\section{Kernel polynomial density of states of a nanocrystalline copper line}

Let $D$ be the real symmetric $n\times n$ mass-weighted force-constant matrix of $N$ atoms, $n=3N$, with eigenvalues $\omega_j^2\ge 0$. Choose a frequency $\Omega\ge\omega_{\max}$ and set
\begin{equation}
X=\frac{2D}{\Omega^2}-1,\qquad x_j=\frac{2\omega_j^2}{\Omega^2}-1=\cos\theta_j .
\label{eq:scale}
\end{equation}
The Chebyshev matrices follow from $T_0=1$, $T_1=X$ and $T_{m+1}=2XT_m-T_{m-1}$. The moments are $\mu_m=\mathrm{Tr}\,T_m(X)/n$. With $M$ of them, $m=0,\dots,M-1$, the density per unit angle on $0\le\theta\le\pi$ is
\begin{equation}
\rho_M(\theta)=\frac1\pi\Big[1+2\sum_{m=1}^{M-1}g_m\mu_m\cos m\theta\Big],
\label{eq:rho}
\end{equation}
with the Jackson factors
\begin{equation}
g_m=\frac{(M-m+1)\cos mq+\sin mq\,\cot q}{M+1},\qquad q=\frac{\pi}{M+1}.
\label{eq:jackson}
\end{equation}

\paragraph{Resolution.} Equation \eqref{eq:rho} replaces each mode by the non-negative kernel $K(\phi)=\frac1{2\pi}[1+2\sum_{m=1}^{M-1} g_m\cos m\phi]$, $\phi=\theta-\theta_j$, and its mirror image at $-\theta_j$. The mean of $\cos\phi$ over $K$ is $g_1=\cos q$, so the mean of $4\sin^2(\phi/2)$ is $4\sin^2(q/2)$. For $M\gg1$ the angular width is therefore $q\simeq\pi/M$. Since $\omega=\Omega\cos(\theta/2)$, linearising for $q\ll\theta$ and $q\ll\pi-\theta$ gives
\begin{equation}
\delta\omega=\frac q2\sqrt{\Omega^2-\omega^2}\simeq\frac{\pi}{2M}\sqrt{\Omega^2-\omega^2}.
\label{eq:res}
\end{equation}

\paragraph{Trace error.} Let $z$ have independent entries $\pm1$ of equal probability. For a real symmetric $A$, $z^{T}Az-\mathrm{Tr}A=2\sum_{i<j}A_{ij}z_iz_j$. The products $z_iz_j$ of different pairs are uncorrelated and have unit variance, so the mean over $R$ independent vectors has
\begin{equation}
\mathrm{Var}=\frac2R\sum_{i\ne j}A_{ij}^2\le\frac2R\,\mathrm{Tr}A^2 .
\label{eq:var}
\end{equation}
For $A=f(X)$, with $\langle\cdot\rangle$ the average over the $n$ modes and $\langle f\rangle\ne0$, the relative error is at most $\sqrt{2\langle f^2\rangle/(Rn)}/|\langle f\rangle|$. It is at most of order $(RN)^{-1/2}$ when $\langle f^2\rangle/\langle f\rangle^2$ is of order one. For $A=T_m(X)$ with all $|x_j|\le1$, the standard error of $\mu_m$ is at most $\sqrt{2/(Rn)}$.

\subsection*{The model line}

The copper is modelled as an fcc crystal with springs $k$ between nearest neighbours. The atomic mass is $m_a=$ 63.55 amu, and the lattice parameter is assumed to be $a=$ 0.36 nm. For transverse waves along $[100]$, $m_a\omega^2=2k[1-\cos(Qa/2)]$ with wavenumber $Q$. Its long-wave limit, with density $4m_a/a^3$, gives $C_{44}=k/a$. The compiled room-temperature value $C_{44}=$ 75.7 GPa (listed by D. N. Blaschke) fixes $k=$ 27.3 N/m.

The grains are stacked along the line, and each boundary lies between two adjacent $(100)$ planes. The springs across it are stiffened by an assumed factor $s=$ 1.2. The periodic cell holds one boundary and an assumed $L=$ 80 planes, a grain length of 14.4 nm. Longitudinal motion of rigid planes is an independent block of $D$. It is a ring of $n=L$ planes with spring $K=2k$ per atom, or $sK$ across the boundary. The run uses $M=$ 129 moments and $R=$ 20 vectors on this block.

\subsection*{A wrong attempt}

\emph{This attempt is wrong.} In the perfect crystal a mode of highest frequency moves alternate $(100)$ planes in opposition, with $\omega_b^2=8k/m_a$. One boundary alters few springs, so the same limit is used for the line:
\begin{equation}
\Omega=\omega_b=\sqrt{8k/m_a}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
This gives $\Omega/2\pi=$ 7.23 THz. At $\omega=\omega_b/2$, \eqref{eq:res} gives $\delta\omega/2\pi=$ 0.0757 THz. The attempt concludes that the spectrum ends at $\omega_b$, that every $|\mu_m|\le1$, and that each moment has a standard error of at most 0.0354.

\subsection*{The symptom and the faulty line}

The matrix recursion with this $\Omega$, traced without random vectors, gives $\mu_m=$ 296 at $m=$ 32. An average of cosines cannot exceed 1 in magnitude, so some $x_j$ lies outside $[-1,1]$. Random noise is excluded because the trace was complete. The faulty line is \eqref{eq:wrong}: a bound for the perfect crystal was applied to a crystal with stiffer springs.

The offending mode can be found for an isolated boundary. Let planes 0 and 1 adjoin it, with $u_0=-u_1$ and $u_{j+1}=-u_j/p$ for $j\ge1$, continued antisymmetrically on the other side. The equations of an inner plane and of plane 1 are
\begin{equation}
m_a\omega^2=K\Big(2+p+\frac1p\Big),\qquad
m_a\omega^2=K\Big(1+\frac1p\Big)+2sK .
\end{equation}
Hence $p=2s-1$, and for $s>1$ the mode decays away from the boundary with
\begin{equation}
\omega_g^2=\omega_b^2\,\frac{s^2}{2s-1}>\omega_b^2 .
\label{eq:bound}
\end{equation}
This gives $\omega_g/2\pi=$ 7.3367 THz. Diagonalising the finite ring gives 7.3367 THz for its highest mode. The stiffened spring adds a positive matrix of rank one, so by eigenvalue interlacing no second mode of the ring lies above $\omega_b$.

Under \eqref{eq:wrong} this mode has $x_g=(p+1/p)/2$, and therefore
\begin{equation}
T_m(x_g)=\tfrac12\left(p^m+p^{-m}\right).
\label{eq:growth}
\end{equation}
The recursion grows exponentially. The other $L-1$ modes contribute at most $L-1$ to the trace in magnitude, so $\mu_m>1$ is certain once $T_m(x_g)>2L-1$, that is for $m>$ 17.1.

\subsection*{The mended derivation}

A bound is needed that sees the boundary. For springs $k_b\ge0$ with unit vectors $e_b$ joining atoms $i$ and $j$, $(\alpha-\beta)^2\le2\alpha^2+2\beta^2$ gives
\begin{equation}
\sum_b k_b\,[e_b\!\cdot\!(u_i-u_j)]^2\le 2\sum_i u_i^{T}\Phi_{ii}u_i,\qquad
\Phi_{ii}=\sum_{b\ni i}k_b\,e_be_b^{T}.
\end{equation}
With equal masses, $\omega_{\max}^2$ is at most $2/m_a$ times the largest eigenvalue of any on-site block $\Phi_{ii}$. An atom beside the boundary has eigenvalues $k(3+s)$, twice, and $2k(1+s)$. An atom elsewhere has $4k$, three times. Since $s>1$, the valid choice for the whole three-dimensional model is
\begin{equation}
\Omega^2=\frac{4k(1+s)}{m_a}=\omega_b^2\,\frac{1+s}{2}.
\label{eq:right}
\end{equation}
For $s=1$ it reduces to $\omega_b^2$, which confirms the top of the perfect crystal.

The boundary-mode frequency $\omega_g$ rises above the wrong limit $\omega_b$ as soon as $s$ exceeds 1, but stays below the bound $\Omega$ of \eqref{eq:right} throughout the plotted range. The three frequencies are plotted, divided by $2\pi$, against the stiffening factor $s$ for an isolated boundary, with $k=$ 27.3 N/m and the copper mass held fixed. The vertical line marks the model line, $s=$ 1.2.

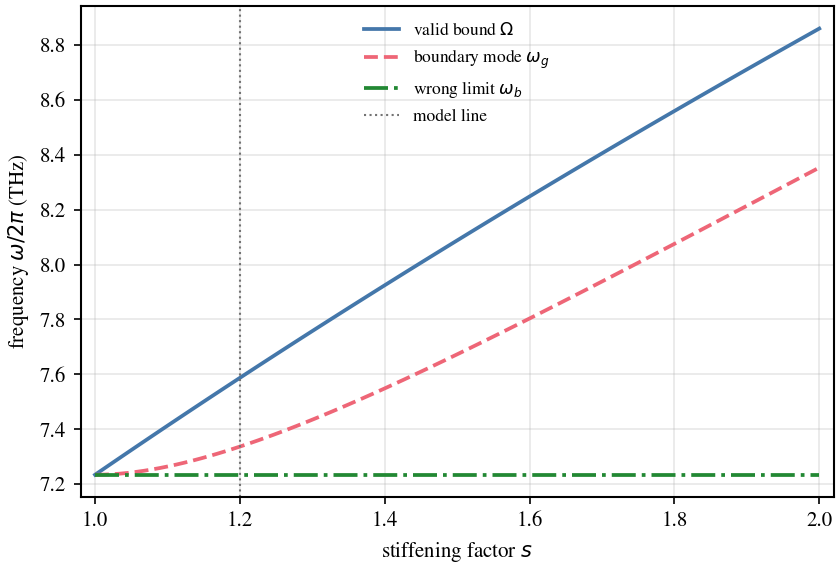

Now $\Omega/2\pi=$ 7.59 THz, every $x_j$ lies in $[-1,1]$, and $|\mu_m|\le1$. The standard error of at most 0.0354 is now justified. At $\omega_b/2$ the resolution is 0.0806 THz. At the boundary mode it is 0.0234 THz, less than the separation $(\omega_g-\omega_b)/2\pi=$ 0.103 THz.

\subsection*{Size of the error}

In this model line the wrong limit lies 1.40 \% below $\omega_g$. At $m=$ 32 it gives $\mu_m=$ 296, where the mended scaling gives −0.0130. At the last order, $m=M-1$, \eqref{eq:growth} gives $\mu_m\simeq T_m(x_g)/L=$ 3.16 × 10¹⁶. The Jackson factor there is $g_{M-1}=2\sin^2q/(M+1)$, and the damped product $g_{M-1}\mu_{M-1}$ is still 2.84 × 10¹¹. Damping therefore does not repair the density; the scaling \eqref{eq:right} does.